\section*{Site-symmetry constraints on displacement tensors}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The cell vectors are $\mathbf a_1,\mathbf a_2,\mathbf a_3$. An atom is displaced from its mean position by $\mathbf u=\xi^j\mathbf a_j$; repeated indices are summed. The components $\xi^j$ are dimensionless.
\item A reflection has integer indices $h_j$, and the displacement changes the phase of the scattered wave by $2\pi h_j\xi^j$.
\item The displacement has a normalised probability density $p(\xi)$ with zero mean and finite moments through fourth order. Angle brackets denote averages over $p$.
\item The site group $G$ consists of the linear parts $R$ of all space-group operations that fix the mean position. They act as $\xi\mapsto R\xi$. Each $R$ maps the lattice onto itself, so $R$ is an integer matrix with $\det R=\pm1$, and $G$ is finite.
\item The density has the symmetry of the site: $p(R\xi)=p(\xi)$ for every $R$ in $G$.
\end{itemize}

Thermal motion multiplies the scattering amplitude of the atom by
\begin{equation}
T(h)=\left\langle e^{2\pi i h_j\xi^j}\right\rangle .
\label{T}
\end{equation}
Treat $h$ as a continuous variable and expand. The linear term vanishes because the mean is zero, so $T-1$ starts at second order. Its square starts at fourth order, and through third order $\ln T$ equals $T-1$:
\begin{equation}
\ln T=-\beta^{jk}h_jh_k-\frac{4\pi^3 i}{3}\,\kappa^{jkl}h_jh_kh_l+O(h^4),
\label{lnT}
\end{equation}
\begin{equation}
\beta^{jk}=2\pi^2\langle\xi^j\xi^k\rangle,\qquad
\kappa^{jkl}=\langle\xi^j\xi^k\xi^l\rangle .
\label{def}
\end{equation}
Both tensors are symmetric in all indices. Without site symmetry $\beta$ has 6 independent components and $\kappa$ has 10.

\subsection*{2. Invariance}

Substitute $\xi=R\eta$ in the second moment. Since $|\det R|=1$ and $p(R\eta)=p(\eta)$,
\begin{equation}
\int \xi^j\xi^k p(\xi)\,d^3\xi
=R^j{}_mR^k{}_n\int\eta^m\eta^n p(\eta)\,d^3\eta .
\end{equation}
Hence, for every $R$ in $G$,
\begin{equation}
\beta=R\beta R^{T}.
\label{inv}
\end{equation}
The same substitution in the third moment gives
\begin{equation}
\kappa^{jkl}=R^j{}_mR^k{}_nR^l{}_p\,\kappa^{mnp}.
\label{inv3}
\end{equation}

\subsection*{3. Number of free components}

On the six-dimensional space of symmetric matrices $S$ define $L(R)S=RSR^T$. Then $L(R)L(Q)=L(RQ)$. Form the group average
\begin{equation}
P=\frac1{|G|}\sum_{R\in G}L(R).
\end{equation}
Multiplication by a fixed $Q$ in $G$ permutes the group, so $L(Q)P=P$: every matrix $PS$ satisfies \eqref{inv}. Conversely, if $S$ satisfies \eqref{inv}, then $PS=S$. Thus $P$ is a projector onto the allowed tensors, and their dimension is $N=\operatorname{tr}P$.

To find $\operatorname{tr}L(R)$, note that $R$ has finite order and is therefore diagonalisable over the complex numbers. Let its eigenvectors be $v_i$ with eigenvalues $\lambda_i$. The six matrices $v_iv_j^T+v_jv_i^T$ with $i\le j$ are eigenvectors of $L(R)$ with eigenvalues $\lambda_i\lambda_j$. With $\chi(R)=\operatorname{tr}R$,
\begin{equation}
\operatorname{tr}L(R)=\sum_{i\le j}\lambda_i\lambda_j
=\tfrac12\left[\chi(R)^2+\chi(R^2)\right],
\end{equation}
\begin{equation}
N=\frac1{|G|}\sum_{R\in G}\tfrac12\left[\chi(R)^2+\chi(R^2)\right].
\label{N}
\end{equation}

An operation $R$ is a rotation by an angle $\varphi$, or minus such a rotation. The sign cancels in \eqref{N}. From $\chi=\pm(1+2\cos\varphi)$ and $\chi(R^2)=1+2\cos2\varphi$,
\begin{equation}
\operatorname{tr}L(R)=4\cos^2\varphi+2\cos\varphi .
\label{s}
\end{equation}
This equals $6,2,0,0,2$ for $\varphi=0,\pi,2\pi/3,\pi/2,\pi/3$, the angles allowed by the crystallographic restriction.

The map $R\mapsto(\det R)R$ is a homomorphism from $G$ onto a group $G_+$ of proper rotations. Each element of $G_+$ has equally many preimages, so the average over $G_+$ equals that over $G$. The eleven crystallographic rotation groups cover all cases. The table lists the number of elements at each angle.

\begin{center}
\begin{tabular}{lcccccc}
$G_+$ & $0$ & $\pi$ & $2\pi/3$ & $\pi/2$ & $\pi/3$ & $N$\\ \hline
1 & 1 & 0 & 0 & 0 & 0 & 6\\
2 & 1 & 1 & 0 & 0 & 0 & 4\\
222 & 1 & 3 & 0 & 0 & 0 & 3\\
3 & 1 & 0 & 2 & 0 & 0 & 2\\
32 & 1 & 3 & 2 & 0 & 0 & 2\\
4 & 1 & 1 & 0 & 2 & 0 & 2\\
422 & 1 & 5 & 0 & 2 & 0 & 2\\
6 & 1 & 1 & 2 & 0 & 2 & 2\\
622 & 1 & 7 & 2 & 0 & 2 & 2\\
23 & 1 & 3 & 8 & 0 & 0 & 1\\
432 & 1 & 9 & 8 & 6 & 0 & 1
\end{tabular}
\end{center}

So $N$ is 6, 4, 3, 2 or 1.

\subsection*{4. Threefold axis on hexagonal axes}

Let $|\mathbf a_1|=|\mathbf a_2|=a$ with $120^\circ$ between them, and let $\mathbf a_3$, of length $c$, lie along the threefold axis. The rotation takes $\mathbf a_1\to\mathbf a_2$ and $\mathbf a_2\to-\mathbf a_1-\mathbf a_2$. The components therefore transform with
\begin{equation}
R=\begin{pmatrix}0&-1&0\\1&-1&0\\0&0&1\end{pmatrix}.
\label{R3}
\end{equation}
Multiplying out,
\begin{equation}
R\beta R^T=\begin{pmatrix}
\beta^{22}&\beta^{22}-\beta^{12}&-\beta^{23}\\
\beta^{22}-\beta^{12}&\beta^{11}-2\beta^{12}+\beta^{22}&\beta^{13}-\beta^{23}\\
-\beta^{23}&\beta^{13}-\beta^{23}&\beta^{33}
\end{pmatrix}.
\end{equation}
Equate this to $\beta$. The 11 element gives $\beta^{11}=\beta^{22}$, and the 12 element gives $\beta^{22}=2\beta^{12}$; the 22 element then holds. The 13 and 23 elements give $\beta^{13}=-\beta^{23}$ and $2\beta^{23}=\beta^{13}$, so both vanish:
\begin{equation}
\beta^{11}=\beta^{22}=2\beta^{12},\qquad \beta^{13}=\beta^{23}=0 .
\label{hex}
\end{equation}
Two components, $\beta^{11}$ and $\beta^{33}$, stay free, as the table requires.

\subsection*{5. Third order at a site $\bar43m$}

Take cubic axes along the three $\bar4$ axes. The group then consists of the 24 signed permutation matrices whose three signs multiply to $+1$. Among them is the twofold rotation $(\xi^1,\xi^2,\xi^3)\mapsto(-\xi^1,-\xi^2,\xi^3)$. By \eqref{inv3}, $\kappa^{jkl}$ vanishes unless the indices 1 and 2 together occur an even number of times. There are three indices in all, so 3 occurs an odd number of times. The other two twofold rotations require the same of 1 and 2. Each index then occurs once, which leaves $\kappa^{123}$ and its permutations.

The remaining operations add no condition: each maps the product $\xi^1\xi^2\xi^3$ to itself. One component is free, and the six equal permutations give the third-order term
\begin{equation}
-\frac{4\pi^3i}{3}\,\kappa^{jkl}h_jh_kh_l=-8\pi^3 i\,\kappa^{123}h_1h_2h_3 .
\end{equation}

\subsection*{6. Illustration: a model hcp metal}

The hcp structure has atoms at $(\tfrac13,\tfrac23,\tfrac14)$ and $(\tfrac23,\tfrac13,\tfrac34)$ on the axes of Section 4. Seen from the first atom, the second kind sits at $(\tfrac13,-\tfrac13,\tfrac12)$ plus lattice vectors. This set is preserved by

\begin{itemize}
\item the rotation \eqref{R3}, which gives $(\tfrac13,\tfrac23,\tfrac12)$;
\item the mirror $\xi^3\to-\xi^3$;
\item the mirror $(\xi^1,\xi^2)\to(-\xi^2,-\xi^1)$.
\end{itemize}

These generate $\bar6m2$, of order 12. Inversion through the atom does not preserve the set. The site group is thus a proper subgroup of the lattice group $6/mmm$, of order 24, and is $\bar6m2$ itself. Here $G_+=622$ and $N=2$, so \eqref{hex} is the full set of constraints. Inversion through the cell origin exchanges the two atoms and leaves $\beta$ unchanged, so both share one $\beta$.

Choose Cartesian axes with $x$ along $\mathbf a_1$ and $z$ along $\mathbf a_3$:
\begin{equation}
x=a(\xi^1-\tfrac12\xi^2),\qquad y=\tfrac{\sqrt3}{2}a\,\xi^2,\qquad z=c\,\xi^3 .
\end{equation}
With \eqref{def} and \eqref{hex}, $\langle x^2\rangle=\langle y^2\rangle\equiv U_a$ and $\langle z^2\rangle\equiv U_c$, where
\begin{equation}
\beta^{11}=\frac{8\pi^2U_a}{3a^2},\qquad
\beta^{33}=\frac{2\pi^2U_c}{c^2}.
\label{U}
\end{equation}
Take the displacements as Gaussian. Then $T=\exp(-\beta^{jk}h_jh_k)$, and for a reflection $hkl$
\begin{equation}
T=\exp\left[-\beta^{11}(h^2+hk+k^2)-\beta^{33}l^2\right].
\label{Thex}
\end{equation}

The numbers belong to a model hcp metal with assumed parameters: $a=$ 2.7 \AA, $c=$ 4.9 \AA, $U_a=$ 0.01 \AA$^2$ and $U_c=$ 0.02 \AA$^2$. Equations \eqref{U} and \eqref{hex} give

\begin{center}
\begin{tabular}{ll}
$\beta^{11}=\beta^{22}$ & 0.0361\\
$\beta^{12}$ & 0.0181\\
$\beta^{33}$ & 0.0164\\
$\beta^{13}=\beta^{23}$ & 0
\end{tabular}
\end{center}

From \eqref{Thex}, $T(002)=$ 0.936 and $T(110)=T(1\bar20)=$ 0.897. The last two reflections are related by the threefold axis, since $(1,1,0)R=(1,-2,0)$. If $\beta^{12}$ were set to zero with $\beta^{11}=\beta^{22}$ kept, the exponents would be $-2\beta^{11}$ and $-5\beta^{11}$. The factors would split into 0.930 for $110$ and 0.835 for $1\bar20$, in violation of the site symmetry.

The plot below shows both factors against the ratio $\beta^{12}/\beta^{11}$, with $\beta^{11}=\beta^{22}$ held at 0.0361. The split values lie at the left edge, and the curves cross only at the ratio 1/2 required by \eqref{hex}.

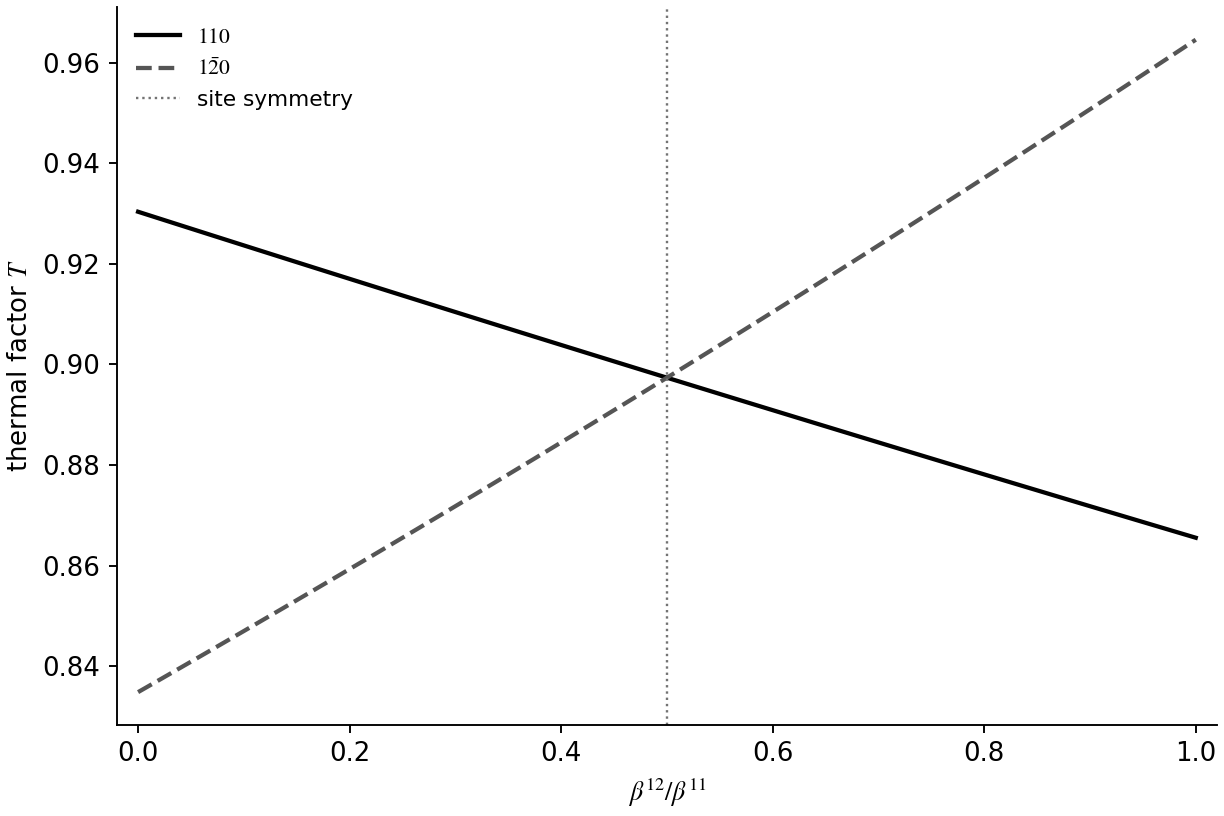

